\section*{Total quasi-steady-state approximation and its uniform bound}

\subsection*{Statement}

\paragraph{Model.} A small pulse of formic acid vapour, S, is admitted to a closed chamber above a copper wiring film. In the model treated here, a free surface site C binds one molecule reversibly. The bound molecule SC either desorbs or leaves as carbon dioxide and hydrogen, together called P, and so frees its site:
\begin{equation}
\mathrm{S}+\mathrm{C}\;\underset{k_{-1}}{\overset{k_1}{\rightleftharpoons}}\;\mathrm{SC}\;\xrightarrow{\,k_2\,}\;\mathrm{C}+\mathrm{P}.
\label{scheme}
\end{equation}
The sites are identical and independent, the gas is well mixed, the temperature is constant, and P neither adsorbs nor reacts back. Rates follow the law of mass action.

\paragraph{Conventions.} Square brackets denote numbers per unit gas volume. For C and SC this means the number on the film divided by the gas volume of the chamber. The total site concentration is $C_0=[\mathrm{C}]+[\mathrm{SC}]$, and
\begin{equation}
S_T=[\mathrm{S}]+[\mathrm{SC}],\qquad K_M=\frac{k_{-1}+k_2}{k_1},\qquad K=\frac{k_2}{k_1}
\label{defs}
\end{equation}
are the total concentration of unconverted molecules and two constants with the dimension of a concentration. The conditions are $k_1,k_2,C_0,S_T>0$ and $k_{-1}\ge 0$.

\paragraph{Result.} The total quasi-steady-state approximation takes $S_T$ as the slow variable and gives $[\mathrm{SC}]$ the value $\bar C(S_T)$ at which its rate of change vanishes for the current $S_T$:
\begin{equation}
\bar C(S_T)=\frac{b-\sqrt{b^2-4C_0S_T}}{2},\qquad b=C_0+K_M+S_T,
\label{cbar}
\end{equation}
\begin{equation}
\frac{dS_T}{dt}=-k_2\,\bar C(S_T).
\label{slow}
\end{equation}
Let $t_C$ be the relaxation time of $[\mathrm{SC}]$ at fixed $S_T$, and let
\begin{equation}
t_S=\frac{S_T}{k_2\bar C(S_T)}
\label{ts}
\end{equation}
be the time scale on which equation \eqref{slow} changes $S_T$. Their ratio $\varepsilon=t_C/t_S$ is
\begin{equation}
\varepsilon=\frac{K}{2S_T}\left(\frac{b}{\sqrt{b^2-4C_0S_T}}-1\right),
\label{eps}
\end{equation}
and it obeys
\begin{equation}
\varepsilon<\frac{K}{4K_M}\le\frac14 .
\label{bound}
\end{equation}
The bound is uniform: it contains neither $C_0$ nor $S_T$, so it holds for every pulse size, every number of sites and every moment of the decay. Its constant cannot be lowered, because $\varepsilon$ tends to $K/(4K_M)$ when $C_0=K_M$ and $S_T\to0$.

How close does $\varepsilon$ come to its bound as the number of sites changes? The plot shows $\varepsilon K_M/K$ from equation \eqref{eps} against $C_0/K_M$, with $S_T/K_M$ held fixed at 1, at 10 and in the limit of a vanishing pulse. Only the limiting curve touches the bound, at $C_0=K_M$; for the larger values of $S_T$ the maximum is lower and lies at a larger $C_0$.

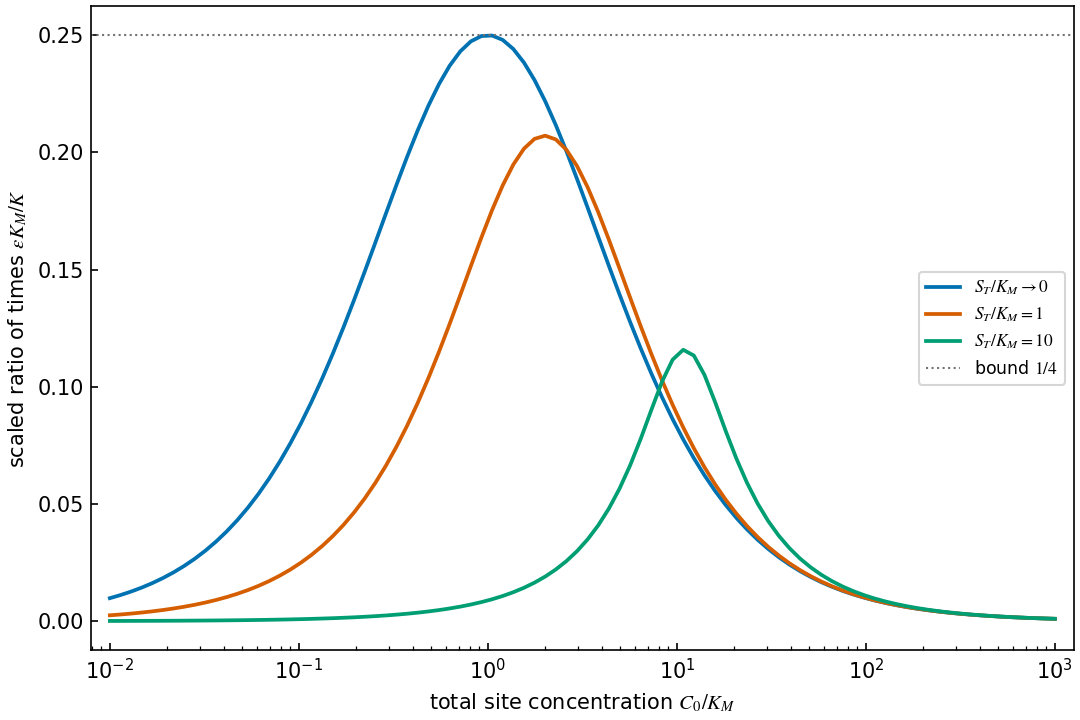

\subsection*{First derivation: relaxation at fixed total and the discriminant}

\paragraph{Step 1: rate equations.} Write $c=[\mathrm{SC}]$. Mass action applied to scheme \eqref{scheme} gives
\begin{equation}
\frac{d[\mathrm S]}{dt}=-k_1[\mathrm S][\mathrm C]+k_{-1}c,\qquad
\frac{dc}{dt}=k_1[\mathrm S][\mathrm C]-(k_{-1}+k_2)c .
\label{rates}
\end{equation}
In the sum of the two equations adsorption and desorption cancel, which leaves $dS_T/dt=-k_2c$. No approximation has entered yet. Inserting $[\mathrm S]=S_T-c$ and $[\mathrm C]=C_0-c$ into the second equation gives
\begin{equation}
\frac{dc}{dt}=k_1Q(c),\qquad Q(c)=(C_0-c)(S_T-c)-K_Mc=c^2-bc+C_0S_T .
\label{Q}
\end{equation}

\paragraph{Step 2: the admissible root.} Both $[\mathrm S]$ and $[\mathrm C]$ must be non-negative, so $c$ lies between 0 and the smaller of $C_0$ and $S_T$. At $c=0$ the polynomial has the value $C_0S_T>0$. At $c=C_0$ and at $c=S_T$ it has the values $-K_MC_0$ and $-K_MS_T$, both negative. For large $c$ it is positive again. Hence $Q$ has two distinct real roots $c_-<c_+$. The smaller one lies in the admissible interval, and the larger one lies above both $C_0$ and $S_T$. With
\begin{equation}
R=\sqrt{b^2-4C_0S_T}>0,\qquad c_\pm=\frac{b\pm R}{2},
\label{roots}
\end{equation}
the steady value is $\bar C=c_-$, which is equation \eqref{cbar}. Replacing $c$ by $\bar C(S_T)$ in $dS_T/dt=-k_2c$ gives equation \eqref{slow}.

\paragraph{Step 3: the fast time.} Hold $S_T$ fixed. Then $dc/dt=k_1(c_--c)(c_+-c)$, and the variable
\begin{equation}
w=\frac{c_--c}{c_+-c}
\label{w}
\end{equation}
has the derivative
\begin{equation}
\frac{dw}{dt}=-\frac{c_+-c_-}{(c_+-c)^2}\,\frac{dc}{dt}=-k_1R\,w .
\label{dw}
\end{equation}
So $w$ decays as a single exponential from any admissible starting value of $c$. For a film that is bare at $t=0$, $w(0)=c_-/c_+$, and solving equation \eqref{w} for $c$ gives
\begin{equation}
c(t)=c_-\,\frac{1-e^{-k_1Rt}}{1-(c_-/c_+)\,e^{-k_1Rt}} .
\label{riccati}
\end{equation}
The relaxation time is the time in which $w$ falls by the factor $e$:
\begin{equation}
t_C=\frac{1}{k_1R}.
\label{tc}
\end{equation}

\paragraph{Step 4: the ratio.} Dividing equation \eqref{tc} by equation \eqref{ts} and using $\bar C=(b-R)/2$ gives
\begin{equation}
\varepsilon=\frac{k_2\bar C}{k_1R\,S_T}=\frac{K(b-R)}{2S_TR}=\frac{K}{2S_T}\left(\frac bR-1\right),
\label{ratioA}
\end{equation}
which is equation \eqref{eps}.

\paragraph{Step 5: the bound.} By equation \eqref{ratioA}, the inequality $\varepsilon<K/(4K_M)$ is equivalent to
\begin{equation}
\frac bR<1+\frac{S_T}{2K_M}.
\label{want}
\end{equation}
Both sides are positive, so this is equivalent in turn to $(1+S_T/2K_M)^2R^2-b^2>0$. Insert $R^2=b^2-4C_0S_T$ and collect the terms in $b^2$:
\begin{equation}
\left(1+\frac{S_T}{2K_M}\right)^2R^2-b^2=\frac{S_T}{4K_M^2}\Big[(4K_M+S_T)b^2-4C_0(2K_M+S_T)^2\Big].
\label{sq1}
\end{equation}
Now split the square of $b$ as
\begin{equation}
b^2=(K_M+S_T-C_0)^2+4C_0(K_M+S_T).
\label{split}
\end{equation}
The terms of the bracket that are proportional to $4C_0$ then combine through
\begin{equation}
(4K_M+S_T)(K_M+S_T)-(2K_M+S_T)^2=K_MS_T ,
\label{comb}
\end{equation}
and the result is
\begin{equation}
\left(1+\frac{S_T}{2K_M}\right)^2R^2-b^2=\frac{S_T}{4K_M^2}\Big[(4K_M+S_T)(K_M+S_T-C_0)^2+4C_0K_MS_T\Big].
\label{sq2}
\end{equation}
The first term in the bracket is a square with a positive factor, and the second is positive. The right side is therefore positive, which proves the first inequality in \eqref{bound}. The second follows from $K_M-K=k_{-1}/k_1\ge0$.

\subsection*{Second derivation: flux balance in the free concentrations}

\paragraph{Step 1: steady state without a quadratic.} Describe the steady state by the free quantities $X=[\mathrm S]$ and $Y=[\mathrm C]$. At fixed totals, binding must balance the two ways in which SC disappears, so $k_1XY=(k_{-1}+k_2)\bar C$, or
\begin{equation}
\bar C=\frac{XY}{K_M}.
\label{xy}
\end{equation}
The totals are then
\begin{equation}
S_T=X+\frac{XY}{K_M},\qquad C_0=Y+\frac{XY}{K_M}.
\label{totals}
\end{equation}
The second relation gives $Y=C_0K_M/(K_M+X)$, and the first becomes
\begin{equation}
S_T=X+\frac{C_0X}{K_M+X}.
\label{iso}
\end{equation}
The right side increases with $X$ from zero without limit. Each $S_T>0$ therefore belongs to one and only one $X>0$, and through it to one $Y>0$. Each converted molecule lowers $S_T$ by one, and SC converts at the rate $k_2\bar C$. This is equation \eqref{slow}.

\paragraph{Step 2: the fast time.} Displace $[\mathrm{SC}]$ from its steady value by a small amount $\delta$ at fixed $S_T$ and $C_0$. Every extra bound molecule removes one free molecule and one free site, so the free quantities become $X-\delta$ and $Y-\delta$. The binding rate changes by $-k_1(X+Y)\delta$ to first order, and the rate of loss of SC changes by $(k_{-1}+k_2)\delta=k_1K_M\delta$. Hence
\begin{equation}
\frac{d\delta}{dt}=-k_1(X+Y+K_M)\,\delta,\qquad t_C=\frac{1}{k_1(X+Y+K_M)} .
\label{relax}
\end{equation}

\paragraph{Step 3: the ratio as a product.} Equations \eqref{xy} and \eqref{totals} give the bound fraction of the unconverted molecules,
\begin{equation}
\frac{\bar C}{S_T}=\frac{Y}{K_M+Y}.
\label{frac}
\end{equation}
Since $\varepsilon=t_Ck_2\bar C/S_T$ by equation \eqref{ts}, it follows that
\begin{equation}
\varepsilon=\frac{K\,Y}{(K_M+Y)(K_M+X+Y)} .
\label{epsxy}
\end{equation}

\paragraph{Step 4: the bound.} Dropping the positive $X$ from the denominator enlarges the fraction, and $(K_M+Y)^2-4K_MY=(K_M-Y)^2\ge0$. Therefore
\begin{equation}
\varepsilon<\frac{K\,Y}{(K_M+Y)^2}\le\frac{K}{4K_M}\le\frac14 ,
\label{boundB}
\end{equation}
where the last step uses $K/K_M=k_2/(k_{-1}+k_2)\le1$. The middle inequality becomes an equality at $Y=K_M$, and the first becomes one in the limit $X\to0$. In this limit equation \eqref{totals} gives $S_T\to0$ and $Y\to C_0$, so $\varepsilon$ approaches its bound for $C_0=K_M$ and a vanishing pulse.

\paragraph{Step 5: return to the totals.} Let $R=X+Y+K_M$. Adding the totals gives $b=R+2\bar C$, so
\begin{equation}
\bar C=\frac{b-R}{2}.
\label{backC}
\end{equation}
Multiplying the totals and using $XY=K_M\bar C$ gives
\begin{equation}
C_0S_T=(Y+\bar C)(X+\bar C)=\bar C(K_M+X+Y+\bar C)=\bar C(R+\bar C).
\label{prod}
\end{equation}
On the other hand, $b^2-R^2=(R+2\bar C)^2-R^2=4\bar C(R+\bar C)$. Comparison shows that $R^2=b^2-4C_0S_T$. As a sum of positive terms, $R$ is the positive square root, and equation \eqref{backC} becomes equation \eqref{cbar} with its sign settled. Inserting this $\bar C$ and $t_C=1/(k_1R)$ into $\varepsilon=t_Ck_2\bar C/S_T$ gives equation \eqref{eps}.

\subsection*{What each route assumes}

\paragraph{Both routes.} Each uses the premises of the model: mass action, identical independent sites, a closed and well-mixed volume, constant temperature and irreversible conversion. Each evaluates $t_C$ with $S_T$ held fixed and $t_S$ from the reduced equation. The bound \eqref{bound} is a theorem about the ratio of these two defined times. Replacing $[\mathrm{SC}]$ by $\bar C(S_T)$ is the approximation itself.

\paragraph{First route.} It needs the admissible range of $[\mathrm{SC}]$ to choose the root. It does not need a small displacement: the exponential law for $w$ holds from any admissible starting value, including a bare film. The bound rests on squaring an inequality whose two sides are positive.

\paragraph{Second route.} It needs a steady state with positive free concentrations, which the monotonic relation \eqref{iso} supplies. Its relaxation time is that of a small displacement, because the term in $\delta^2$ is dropped. It solves no quadratic equation, and the bound follows from dropping a positive term and completing a square.

\subsection*{Consequences for a small pulse and excess sites}

\paragraph{Loss during the first relaxation time.} Let the film be bare at $t=0$ and the pulse have $S_T(0)=S_0$. Since $S_T$ cannot increase and $Q$ grows with $S_T$ for $c<C_0$, the rate $dc/dt$ is not positive at $c=\bar C(S_0)$. So $c$ never exceeds $\bar C(S_0)$. With $t_C$ and $\varepsilon$ evaluated at $S_0$, integrating $dS_T/dt=-k_2c$ gives
\begin{equation}
\frac{S_0-S_T(t_C)}{S_0}\le\frac{k_2\bar C(S_0)\,t_C}{S_0}=\varepsilon<\frac14 .
\label{loss}
\end{equation}
This holds for the full rate equations. Less than one quarter of the pulse is converted within the first relaxation time, whatever the rate constants.

\paragraph{Excess sites.} If $C_0>S_T$, then $Y=C_0-\bar C>C_0-S_T$. Because $Y<K_M+X+Y$, equation \eqref{epsxy} gives
\begin{equation}
\varepsilon<\frac{K}{K_M+Y}<\frac{K}{K_M+C_0-S_T}.
\label{excess}
\end{equation}
For a fixed pulse, $\varepsilon$ therefore tends to zero as the number of sites grows.

\paragraph{The limit of a vanishing pulse.} To first order in $S_T$ and $c$, the full equations are
\begin{equation}
\frac{dS_T}{dt}=-k_2c,\qquad \frac{dc}{dt}=k_1C_0S_T-\Lambda c,\qquad \Lambda=k_1(C_0+K_M).
\label{lin}
\end{equation}
A solution proportional to $e^{-rt}$ requires $r^2-\Lambda r+k_1k_2C_0=0$. In the same limit the reduced equation is first order with the rate constant $k_r$, and $\varepsilon$ tends to $\varepsilon_0$:
\begin{equation}
k_r=\frac{k_2C_0}{C_0+K_M},\qquad \varepsilon_0=\frac{KC_0}{(C_0+K_M)^2}=\frac{k_1k_2C_0}{\Lambda^2}.
\label{kr}
\end{equation}
The smaller root $r_s$ governs the late decay. Since $k_r=\varepsilon_0\Lambda$,
\begin{equation}
r_s=\frac{\Lambda}{2}\left(1-\sqrt{1-4\varepsilon_0}\right),\qquad
\frac{r_s}{k_r}=\frac{2}{1+\sqrt{1-4\varepsilon_0}} .
\label{rs}
\end{equation}
The bound $\varepsilon_0\le1/4$ is the condition for real decay rates. In this limit the reduced equation gives too slow a late decay, and the factor $r_s/k_r$ lies between 1 and 2. It equals 2 when $k_{-1}=0$ and $C_0=K_M$.

\paragraph{Integrated law.} Equation \eqref{iso} turns the reduced equation into an elementary integral over $X$. With $\bar C=C_0X/(K_M+X)$, the time in which the free concentration falls from $X_0$ to $X_1$ obeys
\begin{equation}
k_2t=\frac{X_0-X_1}{C_0}+\frac{K_M}{C_0}\ln\frac{X_0}{X_1}+\ln\frac{X_0(K_M+X_1)}{X_1(K_M+X_0)} .
\label{time}
\end{equation}
The end values follow from $X=S_T-\bar C(S_T)$.

\paragraph{Worked case.} The gas gap above the film is 2 cm high and the temperature is 500 K. The dose would exert a pressure of 0.5 Pa if no molecule were adsorbed, and the ideal gas law gives $S_0=p/(k_BT)$, or 72.4 $\mu\mathrm{m}^{-3}$. The film has an assumed density of 10 sites per $\mathrm{nm}^2$. Division by the gap height gives $C_0$ as 500 $\mu\mathrm{m}^{-3}$, so the sites outnumber the molecules by a factor of 6.90. The rate constants are also assumed: $k_1$ is 0.02 $\mu\mathrm{m}^3\,\mathrm{s}^{-1}$, $k_{-1}$ is 6 $\mathrm{s}^{-1}$ and $k_2$ is 2 $\mathrm{s}^{-1}$. They give $K_M$ as 400 $\mu\mathrm{m}^{-3}$ and $K$ as 100 $\mu\mathrm{m}^{-3}$.

At the start, $t_C$ is 55.9 ms and $t_S$ is 934 ms. Their ratio $\varepsilon$ is 0.0598, below the bound $K/(4K_M)$ of 0.0625. As the pulse is used up, $\varepsilon$ tends to $\varepsilon_0$, which is 0.0617 and still below the bound. By equation \eqref{time}, the reduced equation brings $S_T$ down to one tenth of $S_0$ in 2.10 s. In the late decay, the full model is faster than the reduced one by a factor of 1.07. These values belong to the model with its assumed parameters.